# Reading Hall conductance from gaps in a magnetic lattice

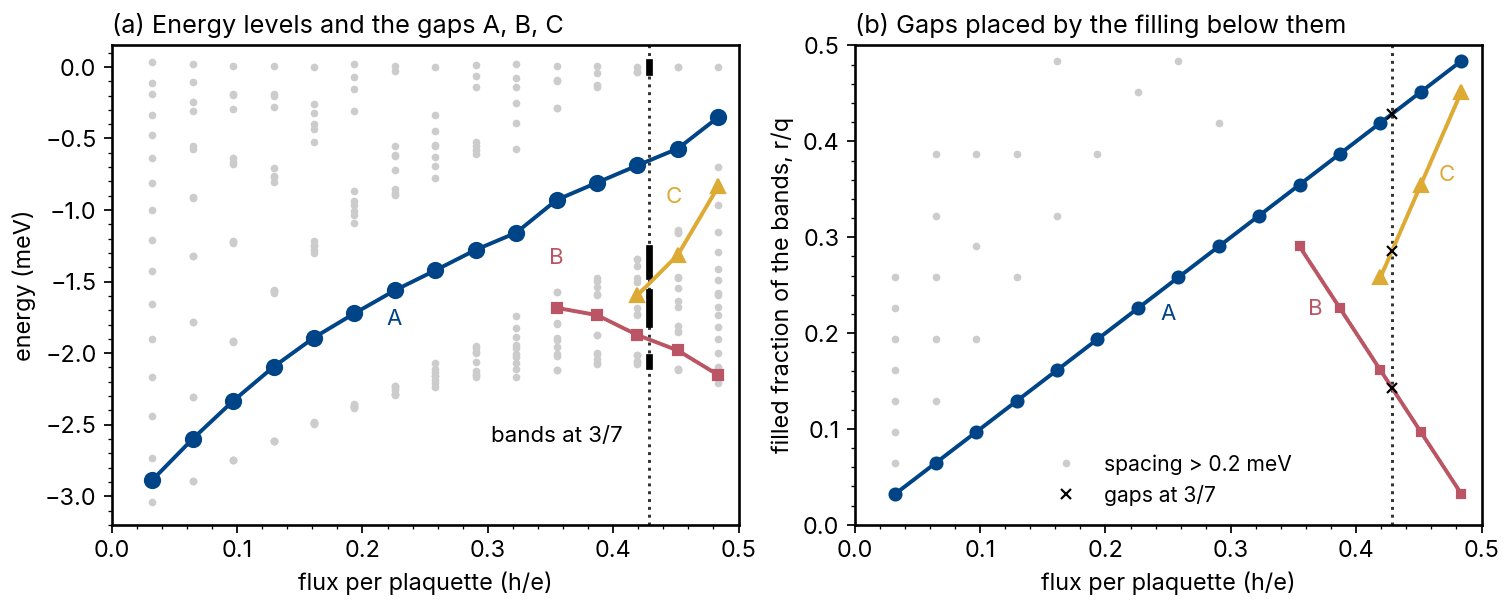

The model is a square lattice of non-interacting electrons with nearest-neighbour hopping. Grey levels in (a) are taken at a single wavevector; the black bars show full bands at flux 3/7.

**1. On the dotted line in (a), how much wider is gap A than gap C?**

Gap A runs from the top of the third black bar to the bottom of the bar at zero energy, about 1.2 meV. Gap C, between the second and third bars, is only about 0.1 meV. The ratio is roughly ten.

**2. What does (b) add that the energies don't show?**

It counts the states below each gap, and the curves become straight lines. With $\phi$ the flux per plaquette in units of $h/e$ and $\nu$ the filled fraction, the lines are

$$\nu_A=\phi,\quad \nu_B=1-2\phi,\quad \nu_C=3\phi-1.$$

By Středa's formula, the slope $t$ is the Hall conductance in units of $e^2/h$, up to a common sign convention. The narrow gap C therefore carries three times the conductance of the wide gap A.

**3. What are the Chern numbers of the three lowest bands at 3/7?**

Climb the dotted line and note the order of the gaps. Each band contributes the slope of the gap above it minus that of the gap below, starting from zero. This gives $-2$, $+5$, $-2$. Their sum, 1, is the slope of A.

**4. Can gap C continue to lower flux indefinitely?**

Extend line C down to line B in (b). The band between them holds a fraction

$$\nu_C-\nu_B=5\phi-2$$

of the states, whose slope is that band's Chern number. The fraction vanishes at $\phi=2/5$, where both lines demand the same filling. One open gap can't have two Hall conductances. At 2/5 the model has an open gap at this filling with $t=-2$, so B survives and C must have closed by then.

Time and hardware: a run of the calculation behind this needed 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
